Dear colleague,

In the model of this letter, the majority and minority d bands of a bcc ferromagnet such as iron come from one set of pure numbers, fixed by the lattice, and three potential parameters per spin. I first derive this scaling. I then solve a case with two distinct levels, the fewest that define a width, and compare it with the general statement.

**The general statement**

I take one atom per cell and use the Korringa–Kohn–Rostoker condition in the atomic-sphere approximation (KKR-ASA). Each cell becomes a sphere of equal volume, with radius $w$ and a spherical potential, and the waves that join the spheres solve Laplace's equation. I omit spin–orbit coupling and hybridisation between different angular momenta $l$, so each spin and each $l$ is a separate problem.

Let $\phi_l(E,r)$ be the regular radial solution in the sphere, and let $D_l=w\phi_l'/\phi_l$ at $r=w$. The combination $(w/r)^{l+1}-P_l\,(r/w)^l/[2(2l+1)]$ has this same logarithmic derivative if

$$P_l(E)=2(2l+1)\,\frac{D_l+l+1}{D_l-l}.\tag{1}$$

The decaying waves of the other sites, summed with Bloch phases and expanded about this site, supply a growing term of the same form, with a matrix $S(\mathbf k)$ in place of $P_l$. This defines the structure matrix, which contains the geometry but neither the potential nor the spin. The two growing terms agree when $(P_l-S)c=0$, where $c$ holds the $2l+1$ orbital amplitudes. Hence $P_l(E)=S_i(\mathbf k)$, and the eigenvalues $S_i$ are called the canonical bands.

I assume that the value and slope of $\phi_l$ at $w$ are linear in $E$, up to a common factor. Then $P_l$ is a ratio of linear functions,

$$P_l(E)=\frac{E-C}{\Delta+\gamma(E-C)}.\tag{2}$$

Here $C$ is the band centre, where $P_l=0$, the slope there is $1/\Delta>0$, and $\gamma$ sets the curvature. Solving $P_l=S_i$ gives

$$E_i(\mathbf k)=C+\frac{\Delta\,S_i(\mathbf k)}{1-\gamma S_i(\mathbf k)}.\tag{3}$$

I require $\gamma S_i<1$, so that $E_i$ rises with $S_i$ and the order of the levels is kept. Thus $C$ shifts the canonical bands, $\Delta$ stretches them and $\gamma$ distorts them.

The Wigner–Seitz rule defines the bottom of a band by zero slope at the sphere, $D_l=0$, and the top by a node, $|D_l|\to\infty$. For $l=2$, equation (1) turns these into $P=-15$ and $P=+10$. For $-1/15<\gamma<1/10$ their energies differ by

$$W=\frac{10\Delta}{1-10\gamma}+\frac{15\Delta}{1+15\gamma}=\frac{25\Delta}{(1+15\gamma)(1-10\gamma)}.\tag{4}$$

I define the band mass $\mu_d$ by $\Delta=\hbar^2/(2m_e\mu_d w^2)$, with $m_e$ the electron mass. In a flat potential $\phi_2$ is the spherical Bessel function $j_2(\kappa r)$, with $\kappa^2=2m_eE/\hbar^2$, and (1) becomes $P_2=-10j_1(\kappa w)/j_3(\kappa w)$. At the band centre its slope with respect to $(\kappa w)^2$ is 1, so free electrons have $\mu_d=1$. With the Bohr radius $a_0$ and $\mathrm{Ry}=\hbar^2/(2m_ea_0^2)$, the width at $\gamma=0$ is

$$W=25\Delta=\frac{25}{\mu_d\,(w/a_0)^2}\ \mathrm{Ry}.$$

**One atom, five orbitals, two levels**

Take the bcc lattice with cube edge $a$, so that $w/a=(3/8\pi)^{1/3}$, and the single wave vector $\mathbf k=(2\pi/a)(1,0,0)$, the point H. The model keeps the five d orbitals and the first two shells of neighbours.

Expanding the decaying d waves of a neighbour at distance $R$ gives, for orbitals of $\sigma$, $\pi$ and $\delta$ symmetry about the bond,

$$(S_\sigma,S_\pi,S_\delta)=10\,(w/R)^5\,(-6,\,4,\,-1).$$

At H the Bloch phase is constant within each shell. Cubic symmetry therefore makes $S$ diagonal, with one value $S_e$ on the $e_g$ pair ($x^2-y^2$, $3z^2-r^2$) and one value $S_t$ on the $t_{2g}$ triplet ($xy$, $yz$, $zx$). Rotating the orbitals onto each bond and averaging the squared amplitudes over a shell gives these weights:

| Distance | Neighbours | Phase | $e_g$: $\sigma,\pi,\delta$ | $t_{2g}$: $\sigma,\pi,\delta$ |
|---|---|---|---|---|
| $\sqrt3\,a/2$ | 8 | $-1$ | 0, 2/3, 1/3 | 1/3, 2/9, 4/9 |
| $a$ | 6 | $+1$ | 1/2, 0, 1/2 | 0, 2/3, 1/3 |

The weighted means of $(-6,4,-1)$ for $e_g$ and $t_{2g}$ are $7/3$ and $-14/9$ in the first shell, and $-7/2$ and $7/3$ in the second. Multiplying by the number of neighbours, the phase and $10(w/R)^5$, and adding the shells, I find

$$S_e=-3\xi,\qquad S_t=2\xi,\qquad \xi=70\left(\frac{3}{8\pi}\right)^{5/3}\left[\frac89\left(\frac{2}{\sqrt3}\right)^5+1\right].\tag{5}$$

The lattice constant has cancelled, leaving $\xi=$ 5.72, $S_e=$ −17.2 and $S_t=$ 11.4.

Multiplying $(P-S)c=0$ by the denominator of (2) gives

$$(CO+\Delta S)\,c=E\,O\,c,\qquad O=1-\gamma S.$$

This is a five-orbital tight-binding problem with overlap matrix $O$, which is positive definite for $-1/(3\xi)<\gamma<1/(2\xi)$. Its secular equation is

$$\big[(E-C)(1+3\gamma\xi)+3\xi\Delta\big]^2\,\big[(E-C)(1-2\gamma\xi)-2\xi\Delta\big]^3=0.$$

The two levels and their separation $W_H=E_t-E_e$ are

$$E_e=C-\frac{3\xi\Delta}{1+3\gamma\xi},\qquad E_t=C+\frac{2\xi\Delta}{1-2\gamma\xi},\qquad W_H=\frac{5\xi\Delta}{(1+3\gamma\xi)(1-2\gamma\xi)}.\tag{6}$$

**Comparison with the general statement**

Both levels in (6) are instances of (3). At $\xi=5$ the eigenvalues (5) become $-15$ and $+10$, and $W_H$ coincides with (4) for every allowed $\gamma$.

The ratio $S_e:S_t=-3:2$ holds for any number of complete shells. Each bond has the trace $S_\sigma+2S_\pi+2S_\delta=0$, which forces $2S_e+3S_t=0$. The model thus shares the ratio of the Wigner–Seitz edges, and the whole difference lies in the scale $\xi$.

The first shell alone gives $\xi=$ 3.70, below 5, while two shells give a value above 5. At $\gamma=0$ the two-shell model has $W_H/W=\xi/5=$ 1.14. Its band contains both H levels, so the Wigner–Seitz edges do not bound its spectrum. Inverting (1) to $D_2=(2P+30)/(P-10)$ gives the boundary conditions that the two levels obey: $D_2=$ 0.159 in place of zero, and $D_2=$ 36.6 in place of infinity.

**Numbers for the two spins**

For an iron-like model I assume $a=$ 0.29 nm, so that $w=$ 2.70 $a_0$. I also assume band masses of 11 for the majority spin ($\uparrow$) and 9 for the minority spin ($\downarrow$). These give $\Delta_\uparrow=$ 0.170 eV and $\Delta_\downarrow=$ 0.208 eV.

I separate the centres by $C_\downarrow-C_\uparrow=IM/\mu_B$, with an assumed exchange parameter $I=$ 0.9 eV. For $M$ I use the compiled spin moment of bcc iron, 2.13 $\mu_B$ per atom (Ekholm 2018), which makes the separation 1.92 eV. Both spins share one $\gamma$, either zero or an assumed 0.005. The energies below are measured from $C_\uparrow$; since they rest on assumed parameters, they belong to the model and not to iron.

| $\gamma$ | Spin | $E_e$ (eV) | $E_t$ (eV) | $W_H$ (eV) | $W$ from (4) (eV) |
|---|---|---|---|---|---|
| 0 | $\uparrow$ | -2.92 | 1.94 | 4.86 | 4.25 |
| 0 | $\downarrow$ | -1.65 | 4.29 | 5.94 | 5.19 |
| 0.005 | $\uparrow$ | -2.69 | 2.06 | 4.75 | 4.16 |
| 0.005 | $\downarrow$ | -1.37 | 4.44 | 5.80 | 5.08 |

**What you can read from level positions**

First, the exchange splitting depends on the state. By (3),

$$E_{i\downarrow}-E_{i\uparrow}=C_\downarrow-C_\uparrow+(\Delta_\downarrow-\Delta_\uparrow)\,\frac{S_i}{1-\gamma S_i}.$$

At $\gamma=0$ it is 1.27 eV for the $e_g$ level and 2.35 eV for the $t_{2g}$ level, on either side of the separation of the centres.

The energy $E_i-C_\uparrow$ from (3) is plotted against the canonical eigenvalue $S_i$ for both spins, with band masses of 11 and 9 and centres 1.92 eV apart; the curves cross the left vertical line, $S_e$, at the $e_g$ levels and the right one, $S_t$, at the $t_{2g}$ levels. The minority curves are steeper because $\Delta_\downarrow>\Delta_\uparrow$, so the exchange splitting grows with $S_i$. Raising $\gamma$ from zero to 0.005 leaves the centres at $S_i=0$ in place and bends the curves upward on both sides.

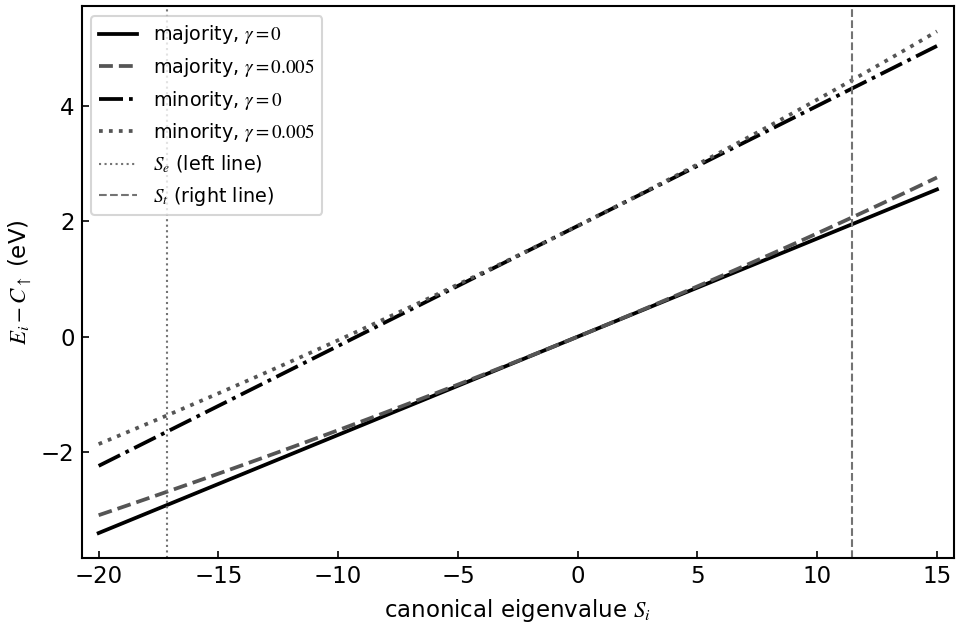

Second, the two levels of one spin give you $\Delta$ and $C$ once you choose $\gamma$. The last of equations (6) gives $\Delta$, and the first two give

$$C=\frac{2E_e+3E_t}{5}-\frac65\,\gamma\,\xi\,W_H.$$

For the majority spin at $\gamma=$ 0.005, the degeneracy-weighted mean lies 0.163 eV above $C$.

Third, eliminating $S_i$ between the two spins leaves

$$E_{i\downarrow}-C_\downarrow=\frac{\Delta_\downarrow}{\Delta_\uparrow}\,(E_{i\uparrow}-C_\uparrow).$$

If you plot minority against majority energies of corresponding states, at any wave vectors, these premises put all the points on one straight line. Its slope is $\mu_{d\uparrow}/\mu_{d\downarrow}$, here 1.22, whatever the number of shells kept and whatever the common value of $\gamma$.